\section{Surface, beam and conventions}

A model basal-plane InN surface grows bilayer by bilayer at 800 K. One bilayer is a plane of In together with its plane of N, and the assumed spacing between successive bilayers is $d=0.285$ nm. The growing film and the crystal beneath it are the same material. An X-ray beam monitors the surface during growth, and the task is to find how the specular intensity depends on the coverage of the growing bilayers.

The specular beam has zero momentum transfer parallel to the surface. Along the outward normal the momentum transfer is
\begin{equation}
q=\frac{4\pi\sin\theta}{\lambda},
\label{eq:q}
\end{equation}
where $\lambda$ is the wavelength and $\theta$ is the angle between beam and surface. A scatterer at height $z$ contributes with the phase factor $e^{iqz}$. The anti-Bragg point used here is $qd=\pi$, so that
\begin{equation}
\sin\theta=\frac{\lambda}{4d}.
\label{eq:angle}
\end{equation}
For a wavelength of 0.1 nm the model spacing gives $\theta=5.03^\circ$.

The derivation rests on these premises:
\begin{itemize}
\item Scattering is weak enough for single scattering, and the intensity is $I=|A|^2$, with $A$ the total amplitude.
\item A complete bilayer at height zero has the amplitude $f$. This number contains the In and N contributions and the thermal vibration factor at the growth temperature. It is the same for every bilayer.
\item Bilayer $j$ of the growing film lies at height $jd$ and covers the fraction $c_j$ of the coherently illuminated area. There are no adlayers and no overhangs, so $1\ge c_1\ge c_2\ge\dots\ge 0$.
\item If the beam illuminates several mutually incoherent areas, all have the same coverages.
\end{itemize}

Successive wurtzite bilayers differ in lateral position and orientation. At zero lateral momentum transfer the lateral positions drop out of the phase, so a partial bilayer contributes in proportion to its area:
\begin{equation}
A_j=c_j f e^{i\pi j}=(-1)^j c_j f .
\label{eq:layer}
\end{equation}

The crystal below the growing film has its top bilayer at height zero. Let the amplitude weaken by a factor $e^{-\kappa}$ for each bilayer of depth. The sum over depth is geometric:
\begin{equation}
A_s=f\sum_{n=0}^{\infty}(-1)^n e^{-\kappa n}
=\frac{f}{1+e^{-\kappa}}\;\longrightarrow\;\frac{f}{2}
\qquad(\kappa\to0).
\label{eq:substrate}
\end{equation}
The limit of weak absorption is used from here on. The flat starting surface therefore has the intensity $I_0=|f|^2/4$.

\section{Wrong attempt: adding intensities}

\textbf{This attempt is wrong, and so is its answer.} It treats the first growing bilayer, with coverage $c_1=c$, as a separate source beside the crystal.

The crystal alone gives $|A_s|^2=I_0$. The partial bilayer alone gives
\begin{equation}
|A_1|^2=c^2|f|^2=4c^2I_0 .
\label{eq:single}
\end{equation}
The attempt now adds the two intensities:
\begin{equation}
I_{\mathrm{wrong}}=|A_s|^2+|A_1|^2
\qquad\mbox{(wrong)} .
\label{eq:fault}
\end{equation}
Its answer is
\begin{equation}
I_{\mathrm{wrong}}=I_0(1+4c^2)
\qquad\mbox{(wrong)} .
\label{eq:wrong}
\end{equation}
According to this answer, the signal rises throughout the growth of the bilayer and ends at $5I_0$.

\section{The symptom}

Set $c=1$. The new bilayer is complete, and the crystal again ends in a flat surface. Compared with the starting crystal, this surface is one bilayer higher, and its lateral stacking has advanced by one step. The stacking has no effect on the specular amplitude. The change in height multiplies the amplitude by $e^{i\pi}=-1$, which leaves the intensity unchanged.

The intensity at $c=1$ must therefore be $I_0$. Equation~(\ref{eq:wrong}) gives five times that value. This check needs no measured curve: two flat surfaces of the same crystal have been assigned different specular intensities.

\section{The faulty line}

The fault is in equation~(\ref{eq:fault}). Equations~(\ref{eq:substrate}) and~(\ref{eq:single}) are correct for the separate parts, but the detector receives the squared magnitude of their summed amplitude:
\begin{equation}
|A_s+A_1|^2=|A_s|^2+|A_1|^2+2\,\mathrm{Re}(A_s^*A_1).
\label{eq:cross}
\end{equation}
With $A_s=f/2$ and $A_1=-cf$, the missing term is
\begin{equation}
2\,\mathrm{Re}(A_s^*A_1)=-c|f|^2=-4cI_0 .
\label{eq:missing}
\end{equation}

Adding intensities would be justified if the relative phase $\varphi$ of the two parts were uniformly distributed, since the average of $\cos\varphi$ over a full turn is zero. Here the bilayer spacing and the angle of incidence fix the phase at $\pi$. The interference term is negative for every nonzero coverage.

\section{The mended derivation}

\subsection{Any set of coverages}

Add the amplitudes of the crystal and all growing bilayers before squaring:
\begin{equation}
A=\frac f2+f\sum_{j\ge1}(-1)^j c_j
=\frac f2\left[1-2(c_1-c_2+c_3-\dots)\right].
\label{eq:amplitude}
\end{equation}
The specular intensity is then
\begin{equation}
I=I_0\left[1-2(c_1-c_2+c_3-\dots)\right]^2 .
\label{eq:result}
\end{equation}

The bracket also has a direct geometrical meaning. With $c_0=1$, the fraction of the surface exposed at level $j$ is $p_j=c_j-c_{j+1}$. Inserting this definition gives
\begin{equation}
\sum_{j\ge0}(-1)^j p_j
=1-2(c_1-c_2+c_3-\dots).
\label{eq:exposed}
\end{equation}
The bracket is thus the area exposed at even levels minus the area exposed at odd levels, as a fraction of the whole.

\subsection{Perfect layer growth}

In perfect layer growth each bilayer is completed before the next one starts. Suppose that $m$ bilayers are complete and that the next has coverage $c$. The complete bilayers turn the leading 1 in the bracket into $(-1)^m$, and the partial bilayer adds $-2(-1)^m c$. Hence
\begin{equation}
A=\frac f2(-1)^m(1-2c),
\qquad
I=I_0(1-2c)^2 .
\label{eq:perfect}
\end{equation}
The intensity falls from $I_0$ to zero at half coverage and returns to $I_0$ at completion. The sign $(-1)^m$ disappears on squaring, so one oscillation corresponds to one bilayer.

At a constant deposition rate with bilayer time $\tau$, the growth rate is $d/\tau$. A set time of $\tau=20$ s gives 0.0143 nm/s for the model spacing.

Equation~(\ref{eq:perfect}) also converts a reading into a coverage. On the falling half of an oscillation, $1-2c$ is positive, so
\begin{equation}
c=\frac{1-\sqrt{I/I_0}}{2}.
\label{eq:inverse}
\end{equation}
A reading of $I/I_0=0.36$ on this half means $c=0.200$. On the rising half the square root takes the opposite sign, and the same reading means $c=0.800$. A controller therefore needs the direction of the signal as well as its value.

\subsection{Two bilayers growing together}

Let the second bilayer start before the first is complete, with assumed coverages $c_1=0.9$ and $c_2=0.1$. The deposited amount is 1.0 bilayer, but equation~(\ref{eq:result}) gives $I/I_0=0.360$. The signal does not return to $I_0$ because parts of the surface are exposed at levels of opposite sign.

\subsection{Steady step flow}

Consider a staircase whose steps are one bilayer high and whose terrace widths alternate between $w_1$ and $w_2$. Let the coherent area span a whole number of two-terrace repeats. Neighbouring terraces differ in height by $d$, so their amplitudes have opposite signs. With zero lateral momentum transfer, their areas give
\begin{equation}
I=I_0\left(\frac{w_1-w_2}{w_1+w_2}\right)^2 .
\label{eq:flow}
\end{equation}

In steady step flow all steps move at the same speed $v$, and both widths stay constant. The pattern of signs moves sideways without changing shape. Its average over whole repeats stays the same, so the intensity does not oscillate. For assumed widths of 70 nm and 30 nm, the constant value is $I/I_0=0.160$.

Growth continues during this constant signal. Two steps pass a fixed point each time the pattern advances by $w_1+w_2$, so the mean growth rate is $2vd/(w_1+w_2)$. A constant anti-Bragg signal is therefore compatible with a nonzero growth rate.

\section{Size of the error for the InN bilayer}

For perfect layer growth, subtract the correct intensity from the wrong one:
\begin{equation}
I_{\mathrm{wrong}}-I
=I_0\left[1+4c^2-(1-2c)^2\right]=4cI_0 .
\label{eq:error}
\end{equation}
This is the missing interference term with its sign reversed. The error grows linearly with coverage and reaches $4I_0$ when the bilayer is complete. Neither $f$ nor its thermal factor appears in the error relative to $I_0$, so under the stated premises this relative error at 800 K depends on coverage alone.

Adding intensities and adding amplitudes give the same signal only at $c=0$, as the plot of $I_{\mathrm{wrong}}/I_0$ and $I/I_0$ against the coverage of the first bilayer shows, for perfect layer growth at the fixed anti-Bragg phase $qd=\pi$. The wrong curve rises throughout, while the correct one falls to zero at half coverage and returns to its starting value at completion. The vertical gap between them is the error $4c$.

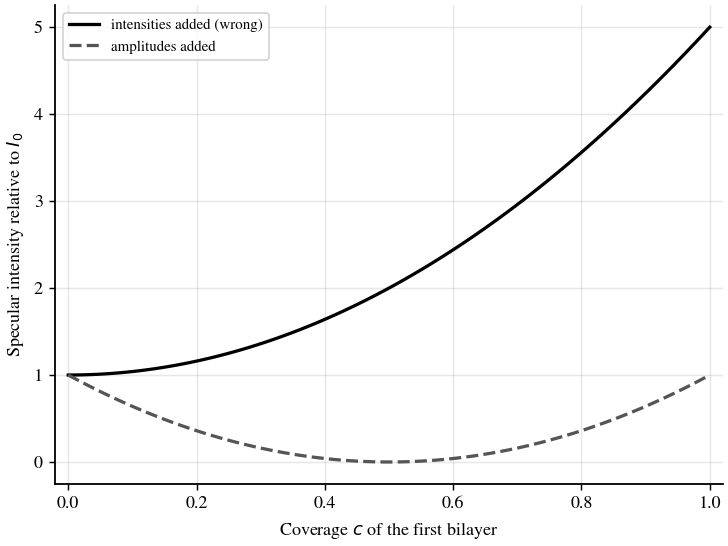

For the bilayer time set above, the first bilayer gives these values:

\begin{center}
\begin{tabular}{rrrrr}
\hline
Time (s) & $c$ & $I_{\mathrm{wrong}}/I_0$ & $I/I_0$ & Error$/I_0$ \\
\hline
5 & 0.25 & 1.25 & 0.25 & 1.00 \\
10 & 0.50 & 2.00 & 0 & 2.00 \\
15 & 0.75 & 3.25 & 0.25 & 3.00 \\
20 & 1.00 & 5.00 & 1.00 & 4.00 \\
\hline
\end{tabular}
\end{center}

The average over the first bilayer shows the error in the collected signal. At constant deposition rate,
\begin{equation}
\int_0^1(1-2c)^2\,dc=\frac13,
\qquad
\int_0^1(1+4c^2)\,dc=\frac73 .
\label{eq:average}
\end{equation}
The wrong expression overstates the signal collected during this bilayer by a factor of 7.

The error also enters the thickness reading. When the first bilayer is complete, the detector receives $I_0$. Equation~(\ref{eq:wrong}) assigns this reading to $c=0$, so a controller using it misses one full bilayer, or 0.285 nm in the model. For the reading $I/I_0=0.36$ considered earlier, the wrong equation has no real coverage as a solution, because its right-hand side never falls below $I_0$. Adding the amplitudes first gives both the correct intensity at completion and the minimum at half coverage.